# Dissociation constant of fluorine: limits and scaling

## Problem

Find the equilibrium constant of $\mathrm{F_2\rightleftharpoons 2F}$ from molecular data. Identify its dimensionless groups, derive the small and large limits of each with the leading correction, and locate the crossovers. Evaluate the results for a model plasma afterglow at 2000 K and a total pressure of 300 Pa, both undiluted and with 9 moles of argon per mole of F₂ supplied.

**Premises.** The afterglow is an ideal, neutral gas with Boltzmann statistics. All degrees of freedom share one temperature $T$, and the reaction has reached equilibrium.

The model atom has mass $m_F$ = 19 amu, nuclear spin 1/2 and a $^2P$ term whose fourfold level $^2P_{3/2}$ lies an energy $E$ below the twofold level $^2P_{1/2}$. The model molecule has mass $2m_F$ and is a rigid rotor and harmonic oscillator in a single $^1\Sigma_g^+$ state. Its dissociation energy $D_0$ runs from its lowest level to two $^2P_{3/2}$ atoms at rest.

The following round parameters are assumed, so all numerical results belong to the model.

| Parameter | Assumed value |
|---|---|
| Dissociation energy $D_0$ | 1.6 eV |
| Vibrational wavenumber $\tilde\nu$ | 900 cm⁻¹ |
| Rotational constant $B$ | 0.9 cm⁻¹ |
| Spin–orbit splitting $E/hc$ | 400 cm⁻¹ |

With the standard pressure $p^\circ$ = 100000 Pa, the constant is defined by

$$K=\frac{p_{\mathrm F}^2}{p_{\mathrm{F_2}}\,p^\circ}.$$

## 1. Dimensional analysis

The product $Kp^\circ$ is a pressure that does not depend on the choice of standard state. It can depend on $kT$, $h$, the reduced mass $\mu=m_F/2$ and the four energies $hcB$, $hc\tilde\nu$, $E$ and $D_0$. These are eight quantities in three dimensions, so Buckingham's theorem gives five groups. Four of them are

$$r=\frac{hcB}{kT},\qquad v=\frac{hc\tilde\nu}{kT},\qquad \varepsilon=\frac{E}{kT},\qquad d=\frac{D_0}{kT}.$$

The fifth is $Kp^\circ\lambda^3/kT$, with the thermal wavelength $\lambda=h/\sqrt{2\pi\mu kT}$. Hence

$$Kp^\circ=\frac{kT}{\lambda^3}\,\Phi(r,v,\varepsilon,d).$$

Multiplying $kT$ and all four energies by a factor $\xi$ at fixed mass leaves $\Phi$ unchanged and multiplies $K$ by $\xi^{5/2}$.

## 2. The constant from partition functions

Let $z_i$ be the partition function per volume of species $i$, with energies counted from the lowest molecular level. Its chemical potential is $-kT\ln(z_ikT/p_i)$. Equating the potential of the molecule to twice that of the atom gives $Kp^\circ=kT\,z_{\mathrm F}^2/z_{\mathrm{F_2}}$.

The momentum integral contributes $(2\pi mkT/h^2)^{3/2}$ for a particle of mass $m$. In the ratio the masses combine to $m_F^2/(2m_F)=\mu$, which leaves $\lambda^{-3}$. The pair of atoms lies $D_0$ above the energy zero and carries the factor $e^{-d}$. Therefore

$$\boxed{K=\frac{kT}{p^\circ}\left(\frac{2\pi\mu kT}{h^2}\right)^{3/2}\frac{q_{\mathrm F}^2}{q_{\rm rot}\,q_{\rm vib}}\,e^{-D_0/kT}}\tag{1}$$

with

$$q_{\mathrm F}=4+2e^{-\varepsilon},\qquad q_{\rm vib}=\sum_{j=0}^\infty e^{-jv}=\frac1{1-e^{-v}},\qquad q_{\rm rot}=\frac{kT}{2hcB}=\frac1{2r}.$$

The vibrational sum starts at the lowest level because $D_0$ does. The form of $q_{\rm rot}$ requires $r\ll1$ and is derived next. Under that condition

$$\Phi=2r\,(1-e^{-v})\,(4+2e^{-\varepsilon})^2\,e^{-d}.$$

## 3. Rotation

The two nuclei are identical fermions. Even rotational quantum numbers $J$ therefore go with the one antisymmetric nuclear spin state, and odd $J$ with the three symmetric ones. Dividing by the four nuclear spin states of two free atoms gives

$$q_{\rm rot}=\tfrac14\left(S_{\rm even}+3S_{\rm odd}\right),$$

where each $S$ sums $(2J+1)e^{-rJ(J+1)}$ over $J$ of the stated parity.

**Small $r$.** With $x=J+\tfrac12$, each term is $e^{r/4}\varphi(x)$, where $\varphi=2xe^{-rx^2}$. The points are $x=2(i+a)$ for $i=0,1,\dots$, with $a=1/4$ for even and $a=3/4$ for odd $J$. Since $\varphi(0)=0$, the Euler–Maclaurin formula reads

$$\sum_i\varphi(2i+2a)=\frac12\int_0^\infty\varphi\,dx-\left(a^2-a+\tfrac16\right)\varphi'(0)+O(r).$$

The integral is $1/r$, the slope is $\varphi'(0)=2$, and the bracket equals $-1/48$ for both values of $a$. Both sums thus have the same expansion, and

$$q_{\rm rot}=e^{r/4}\left[\frac1{2r}+\frac1{24}+O(r)\right]=\frac1{2r}\left[1+\frac r3+O(r^2)\right].$$

This yields the symmetry number 2 and shows that the leading correction multiplies (1) by $1-r/3$.

**Large $r$.** The levels $J=0$ and $J=1$ give $q_{\rm rot}=\tfrac14(1+9e^{-2r}+\dots)$. The factor $2r$ in $\Phi$ is then replaced by $4(1-9e^{-2r}+\dots)$.

**Crossover.** The leading forms $2r$ and $4$ meet at $r=2$.

## 4. Vibration

**Large $v$.** The factor $1/q_{\rm vib}=1-e^{-v}$ tends to 1. Its correction $-e^{-v}$ comes from the first excited level.

**Small $v$.** Expansion gives $1/q_{\rm vib}=v\,(1-v/2+\dots)$.

**Crossover.** The leading forms $1$ and $v$ meet at $v=1$.

The first-order term $-v/2$ is the zero-point energy. In terms of the well depth $D_e=D_0+hc\tilde\nu/2$,

$$(1-e^{-v})\,e^{-d}=2\sinh\frac v2\;e^{-D_e/kT}=v\left(1+\frac{v^2}{24}+\dots\right)e^{-D_e/kT}.$$

A classical oscillator referred to $D_e$ therefore has an error of second order in $v$, while one referred to $D_0$ has an error of first order.

Define a bond length $R_e$ and a force constant $\kappa$ by $hcB=h^2/(8\pi^2\mu R_e^2)$ and $2\pi c\tilde\nu=\sqrt{\kappa/\mu}$. Substitution gives $2rv/\lambda^3=1/(2\pi R_e^2\ell)$ with $\ell=\sqrt{2\pi kT/\kappa}$. For $r,v\ll1$,

$$Kp^\circ\simeq\frac{kT\,q_{\mathrm F}^2}{2\pi R_e^2\,\ell}\,e^{-D_e/kT}.\tag{2}$$

Both $h$ and $\mu$ have cancelled. The denominator is the volume of a shell of radius $R_e$ and thickness $\ell$, divided by the symmetry number. At a fixed potential curve, the mass enters through the corrections $-r/3$ and $v^2/24$.

## 5. Spin–orbit splitting

**Small $\varepsilon$.** All six states of the atom count, and

$$q_{\mathrm F}^2=36\left(1-\tfrac23\varepsilon+\tfrac49\varepsilon^2+\dots\right).$$

**Large $\varepsilon$.** The upper level empties, and

$$q_{\mathrm F}^2=16\left(1+e^{-\varepsilon}+\tfrac14e^{-2\varepsilon}\right).$$

Since $q_{\mathrm F}$ falls monotonically with $\varepsilon$, the splitting can change $K$ by at most a factor $9/4$ at fixed $D_0$.

**Crossover.** The two plateaus do not intersect, so we define the crossover by their geometric mean, $q_{\mathrm F}^2=24$. This gives $e^{-\varepsilon}=\sqrt6-2$, or $\varepsilon$ = 0.800.

## 6. Dissociation energy

In (1), $d$ enters through $e^{-d}$, which is exponentially small for $d\gg1$ and becomes $1-d+\dots$ for $d\ll1$. The sums in (1), however, include molecular states above $D_0$. To find their weight, let $f$ be the fraction of molecules whose rotational and vibrational energy exceeds $D_0$. Removing those states changes the constant to $K_{\rm cut}=K/(1-f)$.

For continuous rotation, the probability of a rotational energy above $wkT$ is $e^{-w}$. There are $N=\lfloor d/v\rfloor+1$ vibrational levels with $jv\le d$. Each contributes its population $(1-e^{-v})e^{-jv}$ times $e^{-(d-jv)}$, a product independent of $j$. The higher levels contribute their whole population $e^{-Nv}$. Thus

$$f=N(1-e^{-v})\,e^{-d}+e^{-Nv}\;\longrightarrow\;(1+d)\,e^{-d}\quad(v\to0).$$

In the classical limit $v\to0$ the regimes are as follows.

**Large $d$.** Here $K_{\rm cut}/K=1+(1+d)e^{-d}+\dots$, so the treatment of states above $D_0$ has an exponentially small effect.

**Small $d$.** Now $1-f=\tfrac12d^2(1-\tfrac23d+\dots)$, so $K_{\rm cut}/K=(2/d^2)(1+\tfrac23d+\dots)$. The constant then depends on which states are counted as molecules.

**Crossover.** Half of the molecules lie above $D_0$ when $(1+d)e^{-d}=1/2$, that is, at $d$ = 1.68.

## 7. Scaling with temperature

Write $Kp^\circ=P(T)\,e^{-d}$. The limits above give three power laws for the prefactor.

| Regime | $P\lambda^3/kT$ | Scaling of $P$ |
|---|---|---|
| $r,v,\varepsilon\gg1$ | $64$ | $T^{5/2}$ |
| $r\ll1$ and $v,\varepsilon\gg1$ | $32r$ | $T^{3/2}$ |
| $r,v,\varepsilon\ll1$ | $72rv$ | $T^{1/2}$ |

For $r\ll1$ and any $v$ and $\varepsilon$, differentiation of (1) gives

$$\frac{\partial\ln K}{\partial\ln T}=d+\gamma,\qquad \gamma=\frac32-\frac{v}{e^v-1}+\frac{2\varepsilon}{2e^\varepsilon+1}.\tag{3}$$

Because $v/(e^v-1)<1$, the exponent $\gamma$ exceeds $1/2$, and $K$ rises monotonically with $T$. By the van 't Hoff equation, the reaction enthalpy per molecule is $\Delta H=kT(d+\gamma)$.

The logarithmic derivatives of $K$ with respect to $D_0$, $B$, $\tilde\nu$ and $E$ are, in that order,

$$-d,\qquad 1,\qquad \frac{v}{e^v-1},\qquad -\frac{2\varepsilon}{2e^\varepsilon+1}.$$

Added to (3), they sum to $5/2$, as the scaling with $\xi$ in part 1 requires.

## 8. Pressure and dilution

Take one mole of F₂ with $s$ moles of inert argon, and let a fraction $\alpha$ dissociate. The amounts of F₂ and F are $1-\alpha$ and $2\alpha$, out of a total $1+\alpha+s$. The total pressure $p$ supplies the group $y=4p/(Kp^\circ)$, and the law of mass action becomes

$$y\alpha^2=(1-\alpha)(1+\alpha+s).$$

Its positive root is

$$\alpha=\frac{\sqrt{s^2+4(1+y)(1+s)}-s}{2(1+y)}.\tag{4}$$

Each limit follows by inserting a power series into the mass-action equation and matching orders.

**Small $y$.** The surviving molecular fraction is linear in pressure at leading order:

$$1-\alpha=\frac{y}{2+s}-\frac{(3+2s)\,y^2}{(2+s)^3}+\dots$$

**Large $y$.** The dissociated fraction falls as $p^{-1/2}$:

$$\alpha=\sqrt{\frac{1+s}{y}}-\frac{s}{2y}+\frac{s^2-4s-4}{8\sqrt{1+s}}\,y^{-3/2}+\dots$$

**Small $s$.** With the undiluted value $\alpha_0=(1+y)^{-1/2}$, one finds $\alpha=\alpha_0+\tfrac12\alpha_0(1-\alpha_0)s+\dots$

**Large $s$.** At fixed $y$, one finds $1-\alpha=(y/s)\,[1-2(1+y)/s+\dots]$.

**Crossovers.** For $y\ll1$, dilution halves the surviving fraction at $s=2$. Half dissociation, $\alpha=1/2$, occurs at $y=3+2s$. This is the condition

$$Kp^\circ=p_*\equiv\frac{4p}{3+2s}.$$

At fixed pressure it defines a temperature $T_{1/2}$ through $d_{1/2}\equiv D_0/kT_{1/2}=\ln[P(T_{1/2})/p_*]$. To estimate it, take $P$, $d$ and $\gamma$ at a reference temperature $T$ and approximate the prefactor by a power law of exponent $\gamma$. With $L=\ln[P(T)/p_*]$, the condition becomes $d_{1/2}=L-\gamma\ln(d_{1/2}/d)$. For $L\gg1$ the leading solution is $d_{1/2}=L$, and one iteration gives

$$T_{1/2}\simeq\frac{D_0/k}{L-\gamma\ln(L/d)}.\tag{5}$$

Differentiating $Kp^\circ=p_*$ with the help of (3) gives $\partial\ln T_{1/2}/\partial\ln p=1/(d+\gamma)$, evaluated at $T_{1/2}$.

## 9. Numbers for the model afterglow

At 2000 K the thermal energy is 0.1723 eV and $\lambda$ = 0.127 Å. The pressure scale is $kT/\lambda^3$ = 1.36 × 10¹³ Pa. The ratio $p\lambda^3/kT$ = 2.2 × 10⁻¹¹ is far below 1, and both species have thermal wavelengths shorter than $\lambda$, consistent with Boltzmann statistics.

| Group | Value | Crossover temperature (K) | Factor in (1) |
|---|---|---|---|
| $r$ | 6.47 × 10⁻⁴ | 0.647 | $q_{\rm rot}$ = 772 |
| $v$ | 0.647 | 1290 | $q_{\rm vib}$ = 2.10 |
| $\varepsilon$ | 0.288 | 720 | $q_{\mathrm F}$ = 5.50 |
| $d$ | 9.28 | 1.11 × 10⁴ | $e^{-d}$ = 9.29 × 10⁻⁵ |

The setting lies above the rotational, vibrational and spin–orbit crossovers and below that of $d$. Equation (1) gives

**$K$ = 236, or $Kp^\circ$ = 2.36 × 10⁷ Pa.**

The next table divides each limiting form by the full factor it replaces. For rotation, the full factor comes from the sum over $J$.

| Limiting form | Leading term | With first correction |
|---|---|---|
| Small $r$ | 1.0002 | 1.0000 |
| Small $v$, referred to $D_0$ | 1.3584 | 0.9187 |
| Small $v$, referred to $D_e$ | 0.9827 | 0.9999 |
| Small $\varepsilon$ | 1.1901 | 0.9618 |
| Large $\varepsilon$ | 0.5289 | 0.9256 |

The leading term referred to $D_e$ is closer to the full factor than the corrected form referred to $D_0$. With $D_e$ = 1.656 eV, $R_e$ = 1.40 Å and $\ell$ = 0.196 Å, the classical formula (2) gives $K$ = 232. The fraction of molecules above $D_0$, computed with $N$ = 15, is $f$ = 7.2 × 10⁻⁴, so removing them changes $K$ by less than one part in a thousand.

The prefactor exponent is $\gamma$ = 0.946, above its high-temperature limit $1/2$, and $\Delta H$ = 1.76 eV. The logarithmic sensitivities to $D_0$, $B$, $\tilde\nu$ and $E$ are −9.28, 1, 0.711 and −0.157. The dissociation energy has the largest in magnitude: raising it by 0.1 eV divides $K$ by 1.79.

The composition at 300 Pa follows from (4). The estimates of $T_{1/2}$ use 2000 K as the reference temperature.

| Quantity | Undiluted | $s$ = 9 |
|---|---|---|
| $y$ | 5.09 × 10⁻⁵ | 5.09 × 10⁻⁵ |
| Surviving fraction $1-\alpha$ | 2.54 × 10⁻⁵ | 4.63 × 10⁻⁶ |
| Ideal-gas pressure for $\alpha=1/2$ at 2000 K (Pa) | 1.77 × 10⁷ | 1.24 × 10⁸ |
| $L$ | 20.3 | 22.2 |
| Leading estimate $D_0/kL$ (K) | 916 | 836 |
| $T_{1/2}$ from (5) (K) | 951 | 868 |
| $T_{1/2}$ from the root of $Kp^\circ=p_*$ (K) | 955 | 873 |

Estimate (5) agrees with the root to better than one per cent in both cases. For the undiluted gas, half dissociation occurs at $d_{1/2}$ = 19.4, far above 1, because the prefactor $P$ exceeds $p_*$ by the factor $e^{d_{1/2}}$. The same large logarithm makes the pressure dependence weak: $\partial\ln T_{1/2}/\partial\ln p$ = 0.048.

At 2000 K the model afterglow is at more than twice its half-dissociation temperature and lies in the small-$y$ regime. Its equilibrium fluorine is atomic apart from the surviving fraction $1-\alpha\simeq4p/[(2+s)Kp^\circ]$.

A fall by more than four orders of magnitude separates half dissociation from the afterglow at 2000 K when the surviving fraction from (4) is plotted against temperature at $p$ = 300 Pa. The undiluted curve crosses $1/2$ at 955 K and the curve for $s$ = 9 at 873 K, where the small-$y$ form $y/(2+s)$ still lies too high. At higher temperatures both curves merge with that limit, and dilution lowers the fraction by the constant factor $(2+s)/2$ = 5.5.

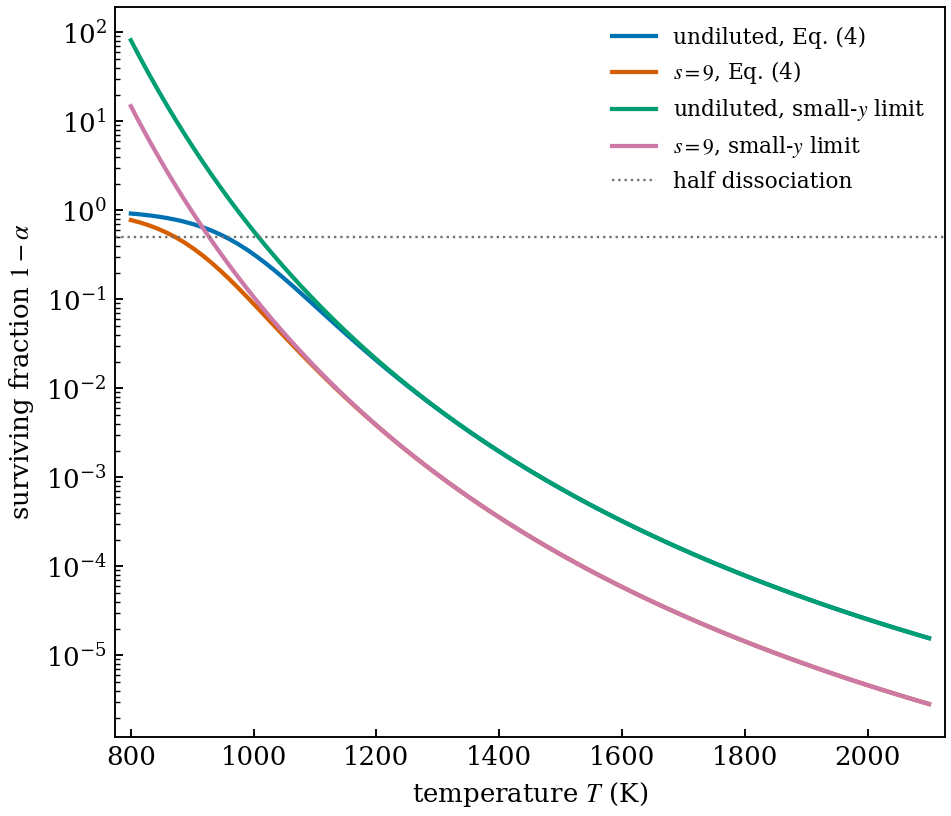

